\section{Limits and scaling of the golden-rule predissociation width}

\subsection{Premises and closed form}

A bound diabatic curve $V_1(R)$ and a repulsive curve $V_2(R)$ of a non-rotating diatomic molecule of reduced mass $\mu$ cross at $R_c$ with energy $E_c$. Three premises are used. (i) A constant real coupling $H_{12}$ acts in lowest order, and the width is small compared with the local level spacing $\hbar\omega=dE_v/dv$. (ii) Over the region that contributes to the overlap, $V_i=E_c-F_ix$, with $x=R-R_c$, $F_2>0$ and $F_1\neq0,F_2$. (iii) The bound function $\chi_v$ is normalised semiclassically, $\omega$ being the classical angular frequency. Define
\begin{equation}
\epsilon=E-E_c,\quad \Delta F=|F_1-F_2|,\quad f=\frac{|F_1F_2|}{\Delta F},\quad
\mathcal{E}_i=\left(\frac{\hbar^2F_i^2}{2\mu}\right)^{1/3}.
\end{equation}
The solutions on the linear curves, normalised to $\delta(E-E')$, are, in position and momentum space,
\begin{equation}
\psi_i=\frac{|F_i|^{1/2}}{\mathcal{E}_i}\,\mathrm{Ai}\!\left(-\frac{\epsilon+F_ix}{\mathcal{E}_i}\right),\qquad
\tilde\psi_i=\frac{\exp[i(\epsilon p-p^3/6\mu)/\hbar F_i]}{(2\pi\hbar|F_i|)^{1/2}}.
\label{eq:psi}
\end{equation}
The golden rule gives the full width $\Gamma=2\pi H_{12}^2|\langle\chi_v|\psi_2\rangle|^2$ at $E=E_v$. The semiclassical amplitudes of $\chi_v$ and $\psi_1$ are $(2\mu\omega/\pi p)^{1/2}$ and $(2\mu/\pi\hbar p)^{1/2}$, so $\chi_v=(\hbar\omega)^{1/2}\psi_1$ near the crossing.

The product $\tilde\psi_1^*\tilde\psi_2$ has the phase $\pm(\epsilon p-p^3/6\mu)/\hbar f$. Substituting $p=(2\mu E^*)^{1/2}t$, with
\begin{equation}
E^*=\left(\frac{\hbar^2f^2}{2\mu}\right)^{1/3},\qquad z=\frac{\epsilon}{E^*},
\end{equation}
turns it into $\pm(zt-t^3/3)$, and the integral over $t$ is $2\pi\,\mathrm{Ai}(-z)$. For either sign of $F_1$, therefore,
\begin{equation}
\Gamma=\Gamma_0\,\mathrm{Ai}^2(-z),\qquad
\Gamma_0=\frac{2\pi H_{12}^2\,\omega}{\Delta F}\left(\frac{2\mu}{E^*}\right)^{1/2}.
\label{eq:width}
\end{equation}

\subsection{Dimensional analysis}

The eight quantities $\Gamma$, $H_{12}$, $\omega$, $\epsilon$, $\mu$, $F_1$, $F_2$ and $\hbar$ involve three base dimensions and form five groups: $\Gamma/\hbar\omega$, $z$, $H_{12}/E^*$, $r=F_1/F_2$ and $\eta=\hbar\omega/E^*$. A crossing on the inner limb of $V_1$ has $r>0$, and one on the outer limb has $r<0$. Equation~\eqref{eq:width} reduces the four arguments of $\Gamma/\hbar\omega$ to two:
\begin{equation}
\frac{\Gamma}{\hbar\omega}=2\pi g\,\mathrm{Ai}^2(-z),\qquad
g=\left(\frac{H_{12}}{E^*}\right)^2\frac{|r|}{(1-r)^2}.
\label{eq:scaled}
\end{equation}

\subsection{Energy}

The function $y=\mathrm{Ai}(-z)$ obeys $y''=-zy$, so its Taylor series has no quadratic term. For $|z|\ll1$,
\begin{equation}
\Gamma=\Gamma_0\,\mathrm{Ai}^2(0)\left[(1+\kappa z)^2+O(z^3)\right],
\label{eq:near}
\end{equation}
with $\mathrm{Ai}^2(0)=0.126$ and $\kappa=-\mathrm{Ai}'(0)/\mathrm{Ai}(0)=0.729$.

For $|z|\gg1$ put $\zeta=\frac23|z|^{3/2}$ and $y=|z|^{-1/4}w(\zeta)$, which gives
\begin{equation}
\frac{d^2w}{d\zeta^2}=\left(\pm1-\frac{5}{36\zeta^2}\right)w,
\end{equation}
with the upper sign below the crossing. There the trial form $e^{-\zeta}(1+b/\zeta)$ requires $b=-5/72$. Above the crossing the local wavenumber $1+5/(72\zeta^2)$ integrates to the phase $\zeta-5/(72\zeta)$. The leading asymptotic forms of $\mathrm{Ai}$ fix the constants. With the speed $u=(2|\epsilon|/\mu)^{1/2}$,
\begin{equation}
\Gamma=\frac{H_{12}^2\,\omega}{u\,\Delta F}\,e^{-2\zeta}\left[1-\frac{5}{36\zeta}+O(\zeta^{-2})\right],\qquad z\ll-1,
\label{eq:below}
\end{equation}
\begin{equation}
\Gamma=\frac{4H_{12}^2\,\omega}{u\,\Delta F}\left[\sin^2\!\left(\zeta+\frac{\pi}{4}-\frac{5}{72\zeta}\right)+O(\zeta^{-2})\right],\qquad z\gg1.
\label{eq:above}
\end{equation}
Below the crossing the decay is thus exponential in $|\epsilon|^{3/2}$; above it the envelope of $\Gamma/\hbar\omega$ falls as $\epsilon^{-1/2}$. We place the crossovers at $|z|=1$.

The first maximum of $\mathrm{Ai}^2(-z)$ is 0.287 at $z=1.019$. Later maxima are lower, because $y^2+y'^2/z$ has the derivative $-y'^2/z^2$. Equation~\eqref{eq:above} puts the zeros at $\zeta\simeq\zeta_n+5/(72\zeta_n)$, with $\zeta_n=(n-\frac14)\pi$ and $n=1,2,\dots$ For $n=1$ this gives $z=2.340$, against the root $z=2.338$ of $\mathrm{Ai}(-z)$.

\subsection{Mass}

At fixed curves and fixed $\epsilon$, $\omega\propto\mu^{-1/2}$ and $E^*\propto\mu^{-1/3}$, so $\Gamma_0\propto\mu^{1/6}$ and
\begin{equation}
|z|=\left(\frac{\mu}{\mu_c}\right)^{1/3},\qquad \mu_c=\frac{\hbar^2f^2}{2|\epsilon|^3}.
\end{equation}
For $\mu\ll\mu_c$, Eq.~\eqref{eq:near} gives $\Gamma\propto\mu^{1/6}[1\pm2\kappa(\mu/\mu_c)^{1/3}+\dots]$, with the sign of $\epsilon$. For $\mu\gg\mu_c$ the ratio $\omega/u$ is independent of mass, which enters Eqs.~\eqref{eq:below} and \eqref{eq:above} through $\zeta=\frac23(\mu/\mu_c)^{1/2}$. The width then falls exponentially in $\mu^{1/2}$ below the crossing and oscillates under a fixed envelope above it. In the latter case the envelope of $\Gamma/\hbar\omega$ grows as $\mu^{1/2}$, so premise (i) bounds the mass from above.

\subsection{Slopes}

Fix $F_1$ and $z_1=\epsilon/\mathcal{E}_1$, and vary $F_2$. Since $E^*=\mathcal{E}_1|1-r|^{-2/3}$,
\begin{equation}
\Gamma=\frac{C\,|r|}{|1-r|^{2/3}}\,\mathrm{Ai}^2\!\left(-z_1|1-r|^{2/3}\right),\qquad
C=2\pi\hbar\omega\left(\frac{H_{12}}{\mathcal{E}_1}\right)^2,
\end{equation}
and the crossover $|z|=1$ lies at $|1-r|=|z_1|^{-3/2}$.

For a steep repulsive curve, $r\to0$, expansion of the prefactor and the argument gives
\begin{equation}
\Gamma=C|r|\left[A^2+\frac{2r}{3}\left(A^2+2z_1AA'\right)+O(r^2)\right],
\label{eq:wall}
\end{equation}
where $A$ and $A'$ are $\mathrm{Ai}$ and $\mathrm{Ai}'$ at $-z_1$. By Eq.~\eqref{eq:psi} the leading term equals $2\pi H_{12}^2\chi_v^2(R_c)/F_2$, so the width maps the bound density at the crossing.

For a flat repulsive curve, $|r|\to\infty$, the scale $E^*\simeq\mathcal{E}_2[1+2/(3r)]$ tends to zero. Any fixed $\epsilon\neq0$ then falls under Eq.~\eqref{eq:below} or \eqref{eq:above}, with $1/\Delta F\simeq(1+1/r)/|F_1|$.

For nearly parallel curves, $r\to1$, $z$ tends to zero and
\begin{equation}
\Gamma=\frac{C\,\mathrm{Ai}^2(0)}{|1-r|^{2/3}}\left[1+2\kappa z_1|1-r|^{2/3}+O(|1-r|)\right].
\end{equation}
Premise (i) then requires $|1-r|\gg(|H_{12}|/\mathcal{E}_1)^3$.

\subsection{Coupling and level spacing}

Equation~\eqref{eq:scaled} implies $\Gamma/\hbar\omega\le 1.80\,g$, so $g\ll1$ keeps the widths below the spacing at every $z$. The crossover $g=1$ lies at $|H_{12}|=H_c=E^*|1-r|/|r|^{1/2}$.

To go beyond lowest order, take $z\gg1$ and uniform speed through the transition region. The Landau--Zener probability of changing diabatic curve in one passage is
\begin{equation}
P=1-e^{-\lambda},\qquad \lambda=\frac{2\pi H_{12}^2}{\hbar u\,\Delta F}=\frac{\pi g}{\sqrt z}.
\end{equation}
We drop interference and add the probabilities of the paths to obtain the loss $L$ per vibration. For $r>0$, escape needs one change of curve in two passages, so $L=2P(1-P)$. For $r<0$, the molecule escapes on its first outward passage or after repeated reflections between the turning points on the two curves:
\begin{equation}
L=P+P(1-P)^2\sum_{n=0}^\infty P^{2n}=\frac{2P}{1+P}.
\end{equation}
For $\lambda\ll1$ both cases give $L=2\lambda(1-\frac32\lambda+\dots)$. The leading term, inserted in $\Gamma=\hbar\omega L/2\pi$, reproduces Eq.~\eqref{eq:above} with $\sin^2$ replaced by its mean $\frac12$. For $\lambda\gg1$ they separate: $L\simeq2e^{-\lambda}$ on the inner limb and $L\simeq1-\frac12e^{-\lambda}$ on the outer limb.

At locally constant spacing, successive levels lie $\eta$ apart in $z$. For $\eta\ll1$ many levels occupy the region $|z|<1$; for $\eta>2$ at most one does. For $z\gg\eta$ the phase $\zeta$ advances per level by $\eta\sqrt z\,[1+\eta/(4z)+\dots]$. Since $\sin^2$ has period $\pi$, the leading term leaves fewer than two levels per oscillation beyond $z_s=(\pi/2\eta)^2$.

\subsection{A model of O$_2$ $B\,^3\Sigma_u^-$ crossed by $^5\Pi_u$}

Let $H_{12}$ be a spin--orbit element into a single channel, and quote energies divided by $hc$. The atomic mass is 15.995 amu. All other parameters are assumed, so the results are the model's. The bound curve is the Morse potential $V_1=D[1-e^{-a(R-R_e)}]^2$, with assumed $D=10000$ cm$^{-1}$ and $\hbar\omega_e=\hbar a(2D/\mu)^{1/2}=700$ cm$^{-1}$. Its levels are
\begin{equation}
E_v=\hbar\omega_e\left(v+\tfrac12\right)-\frac{(\hbar\omega_e)^2}{4D}\left(v+\tfrac12\right)^2.
\end{equation}
A linear $V_2$ with assumed $F_2=40000$ cm$^{-1}$\,\AA$^{-1}$ and coupling $H_{12}=50$ cm$^{-1}$ is taken to cross at the inflection point, $a(R_c-R_e)=\ln2$. Then $E_c=D/4$ and $F_1=-aD/2=-12054$ cm$^{-1}$\,\AA$^{-1}$. It follows that $r=-0.301$, $E^*=565$ cm$^{-1}$, $g=0.00139$ and $H_c=1341$ cm$^{-1}$.

The table lists widths in cm$^{-1}$. Its last column is the golden-rule integral evaluated by quadrature with normalised Morse eigenfunctions, which dispenses with premise (iii) and with the linearisation of $V_1$.

\begin{center}
\begin{tabular}{crccc}
\hline
$v$ & $z$ & Limiting form & Eq.~\eqref{eq:width} & Quadrature\\
\hline
2 & $-1.46$ & 0.031, Eq.~\eqref{eq:below} & 0.032 & 0.032\\
3 & $-0.35$ & 0.373, Eq.~\eqref{eq:near} & 0.379 & 0.381\\
4 & $0.71$ & 1.497, Eq.~\eqref{eq:near} & 1.354 & 1.357\\
5 & $1.73$ & 0.713, Eq.~\eqref{eq:above} & 0.691 & 0.676\\
6 & $2.71$ & 0.287, Eq.~\eqref{eq:above} & 0.286 & 0.325\\
7 & $3.64$ & 0.443, Eq.~\eqref{eq:above} & 0.441 & 0.350\\
\hline
\end{tabular}
\end{center}

For $v=3$, 4 and 5, Eq.~\eqref{eq:width} agrees with the quadrature within 5 per cent. Level $v=4$ lies nearest the first Airy maximum and is the broadest listed, with lifetime $\hbar/\Gamma=3.92$ ps. At this level $\eta=1.04$, $z_s=2.27$ and $\mu_c=22.3$ amu, against $\mu=8.00$ amu. Its width from Eq.~\eqref{eq:wall} is 1.50 cm$^{-1}$ in leading order and 1.33 cm$^{-1}$ with the first correction. At $v=7$ the coupling correction $\frac32\lambda$ lowers the loss per vibration by 0.34 per cent.

The width in units of the local level spacing, $\Gamma/\hbar\omega$, is plotted against $z$ from Eq.~\eqref{eq:scaled} at the model's $g=0.00139$, with the crossovers $|z|=1$ marked and the quadrature results for $v=2$ to 7 as points. The curve rises from its exponential tail below the crossing to the first maximum at $z=1.019$ and then oscillates under a falling envelope. The points follow it closely up to $v=5$, whereas $v=6$ lies above it and $v=7$ below.

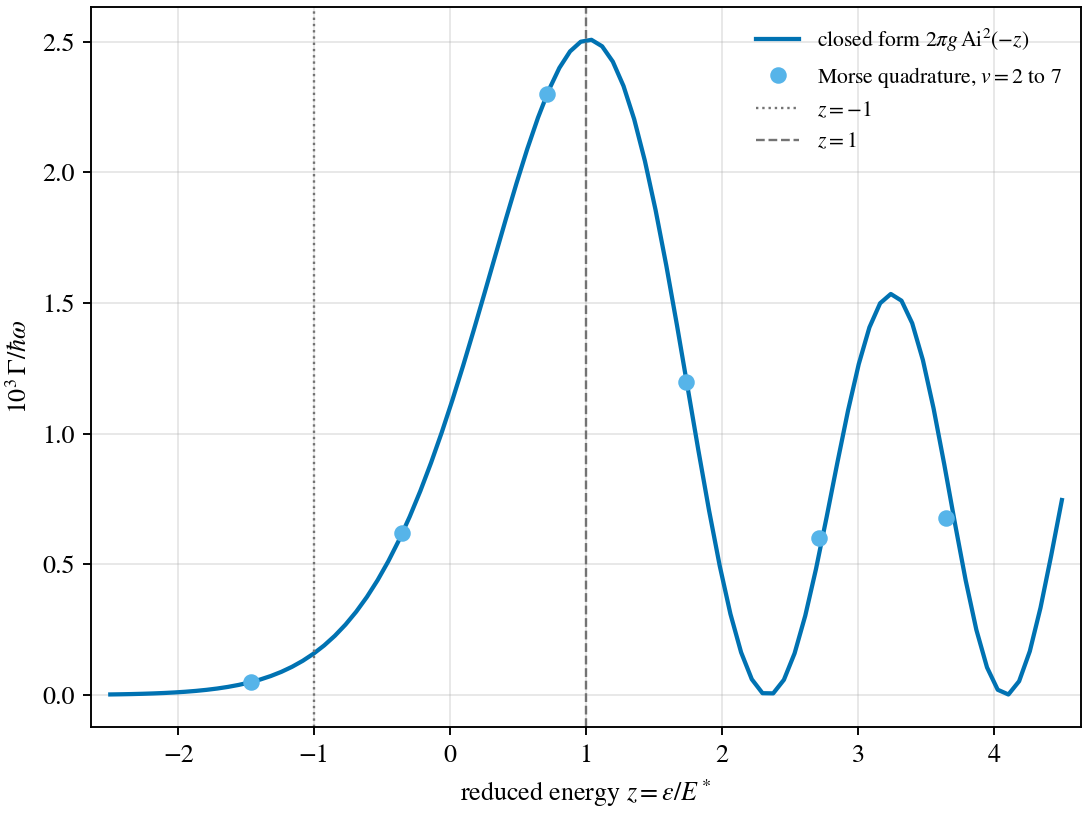

